# The barrier $\omega h<2s$ for explicit splitting methods: limits and scaling

**On the single variable $z$.** Take the oscillator $H=p^2/2m+m\omega^2q^2/2$. A splitting step of length $h$ is a product of drifts $q\to q+a_ihp/m$ and kicks $p\to p-b_ihm\omega^2q$, with real constants obeying $\sum a_i=\sum b_i=1$. It contains $s$ kicks, each costing one force evaluation. A closing kick and the opening kick of the next step share a force and count as one. In the variables $(q,u)$, with $u=p/m\omega$, the factors are $I+a_izE$ and $I-b_izF$, where

$$z=\omega h,\qquad E=\begin{pmatrix}0&1\\0&0\end{pmatrix},\qquad F=\begin{pmatrix}0&0\\1&0\end{pmatrix}.$$

The mass has dropped out, and $z$ is the one dimensionless group left. The step matrix $S$ has unit determinant, so its eigenvalues solve $\zeta^2-2P\zeta+1=0$ with $P=\tfrac12\operatorname{tr}S$. Call the step stable if the powers of $S$ are bounded, which means $|P|<1$ or $S=\pm I$. Let $(0,z_*)$ be the longest stable interval starting at zero.

**On the degree of $P$.** Cyclic invariance of the trace merges an opening and a closing kick. Since $E^2=F^2=0$, a product with nonzero trace alternates $E$ and $F$ and contains equally many of each, at most $s$. Hence $P$ has degree at most $s$ in $z^2$. Each drift–kick pair contributes $-a_ib_jz^2$ to the trace, so

$$P=1-\tfrac12z^2+O(z^4).$$

**On the use of Markov's inequality.** A real polynomial $g$ of degree at most $s$ with $|g|\le1$ on $[-1,1]$ satisfies $|g'|\le s^2$ there, and equality requires $g=\pm T_s$, the Chebyshev polynomial. Put $y=1-2z^2/z_*^2$ and $g(y)=P$. Then $g(1)=1$ and $g'(1)=z_*^2/4$, which gives

$$z_*\le2s,\qquad\text{with equality requiring}\quad P=T_s\!\left(1-\frac{z^2}{2s^2}\right).$$

**On attaining the bound.** A Verlet substep (half kick, drift, half kick) of length $\tau=h/s$ has, with $w=\omega\tau=z/s$, the matrix

$$V=\begin{pmatrix}1-w^2/2&w\\-w(1-w^2/4)&1-w^2/2\end{pmatrix}.$$

For $0<w<2$ its eigenvalues are $e^{\pm i\varphi}$, where $\cos\varphi=1-w^2/2$, or $\varphi=2\arcsin(w/2)$. The half-trace of $V^s$ is $\cos s\varphi$, the required Chebyshev polynomial. It touches $\pm1$ at $z=2s\sin(j\pi/2s)$ for $j=1,\dots,s-1$. There $V$ is diagonalisable and $V^s=(-1)^jI$, so these points are stable.

At $w=2$, $V$ is a Jordan block whose powers grow linearly. The optimal interval is therefore open, $0<z<2s$. Within its stability interval, any of these methods needs more than $\omega t/2$ force evaluations to cover a time $t$, whatever $s$ is.

**On small departures from the optimum.** For $s=2$, take kick weights $\tfrac14+d,\ \tfrac12-2d,\ \tfrac14+d$ separated by two half drifts. The choice $d=0$ is two Verlet substeps. Multiplying out gives

$$P+1=2\left[1-\frac{(1+4d)z^2}{8}\right]\left[1-\frac{(1-4d)z^2}{8}\right].$$

For $0<|d|<\tfrac14$ the double root splits, and $P<-1$ between the two roots. Thus

$$z_*=\sqrt{\frac{8}{1+4|d|}}=2\sqrt2\,(1-2|d|+\dots).$$

The limit $d\to0$ gives $2\sqrt2$, whereas $d=0$ gives $4$. The interval changes discontinuously because a gap of width $8\sqrt2\,|d|+O(|d|^3)$ opens inside it.

The Verlet curves in the figure all leave the band $|P|\le1$ at the same point, $z/s=2$, and those with more than one substep touch its edge on the way without crossing it. They show the half-trace $P$ against $z/s$ for $s=1$, $2$ and $3$, beside the two-kick method with $d=1/10$. For that method the touching point has become a dip below $-1$, which ends the stable interval already at $z/s$ = 1.20.

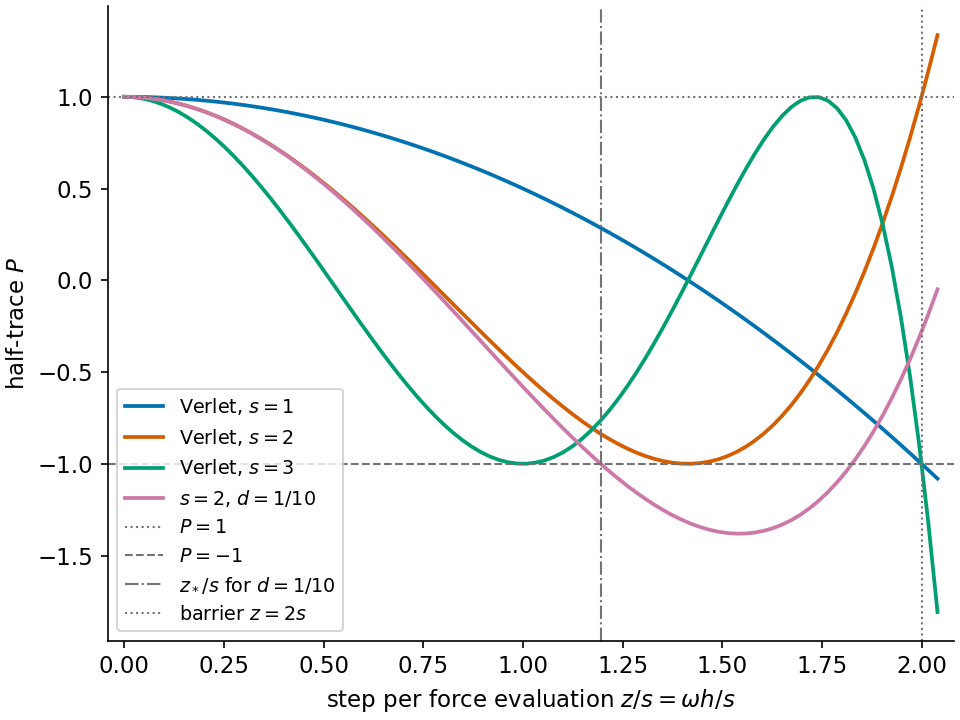

**On small $w$ and large $s$.** The Verlet frequency $\tilde\omega=\varphi/\tau$ obeys

$$\frac{\tilde\omega}{\omega}=\frac2w\arcsin\frac w2=1+\frac{w^2}{24}+\frac{3w^4}{640}+\dots$$

At fixed $z$ and large $s$, the phase error per full step is therefore $z^3/24s^2$ to leading order, and

$$P=\cos z-\frac{z^3\sin z}{24s^2}+O(s^{-4}).$$

Define the accuracy crossover $z_c$ by a phase error of one radian per full step. Inverting the series for large $s$ gives

$$z_c=(24s^2)^{1/3}\left[1-\frac3{80}\left(\frac{24}{s}\right)^{2/3}+\dots\right].$$

The stable range grows as $s$ and the accurate range as $s^{2/3}$. Their ratio $z_c/2s\simeq(3/s)^{1/3}$ tends to zero.

**On approaching the barrier from below.** $V$ conserves $(1-w^2/4)q^2+u^2$. On this ellipse the energy, proportional to $q^2+u^2$, has extremes in the ratio

$$R=\frac1{1-w^2/4}.$$

For small $w$, $R=1+w^2/4+\dots$, and $R$ reaches $2$ at $w=\sqrt2$. Closer to the barrier, with $w=2(1-\eta)$ and small $\eta>0$,

$$R=\frac1{2\eta}\left(1+\frac\eta2+\dots\right),\qquad \pi-\varphi=\sqrt{8\eta}\left(1+\frac\eta{12}+\dots\right).$$

**On passing it.** For $w>2$ the eigenvalues are $-e^{\pm\Gamma}$, with growth exponent $\Gamma=2\operatorname{arcosh}(w/2)$ per substep. Its limits are

$$\Gamma=\sqrt{8\eta}\left(1-\frac\eta{12}+\dots\right)\quad\text{for }w=2(1+\eta),\qquad \Gamma=2\ln w-\frac2{w^2}+\dots\quad\text{for }w\gg1.$$

By the Cayley–Hamilton theorem, the upper right entry of $V^n$ has modulus $w|\sin n\varphi|/\sin\varphi$ below the barrier and $w\sinh n\Gamma/\sinh\Gamma$ above it. For small $\eta$ both are close to $2n$ while $n\ll(8\eta)^{-1/2}$. Beyond this crossover, bounded beating and exponential growth separate.

**On which frequency counts in a shell model.** Model an ion of mass $M$ in one dimension as a core of mass $(1-f)M$ and a shell of mass $fM$. A spring $k$ joins them, and a spring $K=\kappa k$ ties the shell to a fixed lattice. Dimensional analysis gives $\omega^2=(k/M)\,\lambda(f,\kappa)$, and the secular determinant gives

$$f(1-f)\lambda^2-[1+(1-f)\kappa]\lambda+\kappa=0.$$

Drifts and kicks act separately on each normal mode, so the larger root $\lambda_+$ sets the barrier, $\tau<\tau_{\max}=2/\omega_+$. In each limit below, expand the smaller root in the quadratic and obtain the larger from $\lambda_++\lambda_-=1/[f(1-f)]+\kappa/f$.

| Limit | $\lambda_-$ | $\lambda_+$ |
|---|---|---|
| $f\to0$ | $\frac{\kappa}{1+\kappa}\left[1+\frac{f\kappa(2+\kappa)}{(1+\kappa)^2}\right]$ | $\frac{1+\kappa}{f}+\frac1{1+\kappa}$ |
| $f\to1$ | $\kappa[1-\kappa(1-f)^2]$ | $\frac1{1-f}+1$ |
| $\kappa\to0$ | $\kappa[1-\kappa(1-f)^2]$ | $\frac1{f(1-f)}+\frac{\kappa(1-f)}f$ |
| $\kappa\to\infty$ | $\frac{1-1/\kappa}{1-f}$ | $\frac\kappa f+\frac1f$ |

The leading terms of $\lambda_+$ in the last two rows cross at $\kappa=1/(1-f)$, where control of the step passes from the core–shell spring to the lattice spring. For a light shell,

$$\tau_{\max}=2\sqrt{\frac{fM}{k+K}}\left[1-\frac{f}{2(1+\kappa)^2}+\dots\right].$$

**On the two errors of the slow mode.** Relative to a massless shell at fixed $M$, the shell mass raises $\omega_-$ by a fraction $\Delta_m$. A substep $\tau=\theta\tau_{\max}$, with $0<\theta<1$, raises it by a further fraction $\Delta_\tau\simeq(\omega_-\tau)^2/24=\theta^2\lambda_-/6\lambda_+$. To first order in $f$,

$$\Delta_m=\frac{f\kappa(2+\kappa)}{2(1+\kappa)^2},\qquad \Delta_\tau=\frac{\theta^2f\kappa}{6(1+\kappa)^2},\qquad \frac{\Delta_\tau}{\Delta_m}=\frac{\theta^2}{3(2+\kappa)}<\frac16.$$

At this order the two errors have no crossover at any stable step. The cost scales as $f^{-1/2}$, so quartering both errors doubles the number of force evaluations.

**On the numbers for a BaTiO₃ model.** The compiled lattice constants are $a_0$ = 3.994 Å and $c_0$ = 4.034 Å (300 K, listed by Wikipedia). The compiled mean high-frequency dielectric constant is $\varepsilon_\infty$ = 5.75 (He, 2017; temperature not stated).

Assume that three equal, isotropic oxygen shells carry all the polarisability of the cell and that the Clausius–Mossotti relation holds. With the cores fixed, a shell of charge $Y$ then has, in SI units, the polarisability

$$\alpha=\frac{Y^2}{k+K}=\varepsilon_0a_0^2c_0\,\frac{\varepsilon_\infty-1}{\varepsilon_\infty+2}.$$

This gives $\alpha/4\pi\varepsilon_0$ = 3.14 Å³. Take $M$ = 16 amu, an assumed charge $Y/e$ = −3 and an assumed $\kappa$ = 0.2, so that $k$ = 34.4 eV/Å². For the dynamics, treat each oxygen as the independent two-mass system above. The results belong to this model.

The table uses the full roots and the arcsine formula, for three assumed shell fractions and $\theta$ = 0.5.

| $f$ | $\omega_+$ (rad/ps) | $\tau_{\max}$ (fs) | Evaluations per ps at the barrier | $\Delta_m$ | $\Delta_\tau$ |
|---|---|---|---|---|---|
| 0.001 | 4990 | 0.401 | 2500 | 1.53 × 10⁻⁴ | 5.78 × 10⁻⁶ |
| 0.01 | 1580 | 1.26 | 792 | 0.00153 | 5.77 × 10⁻⁵ |
| 0.1 | 518 | 3.86 | 259 | 0.0151 | 5.54 × 10⁻⁴ |

The massless-shell slow frequency is 58.8 rad/ps, and the leading-order ratio $\Delta_\tau/\Delta_m$ is 0.0379. For $f$ = 0.01, no splitting method with $s$ force evaluations has a stability interval extending beyond $h=s\,\times$ 1.26 fs. If the Verlet substep exceeds its limit by the fraction $\eta$ = 0.01, the fast mode's component along the eigenvector of $V$ with eigenvalue $-e^{\Gamma}$ grows in modulus at the rate of one factor $\exp(1)$ per time $\tau/\Gamma$ = 4.51 fs.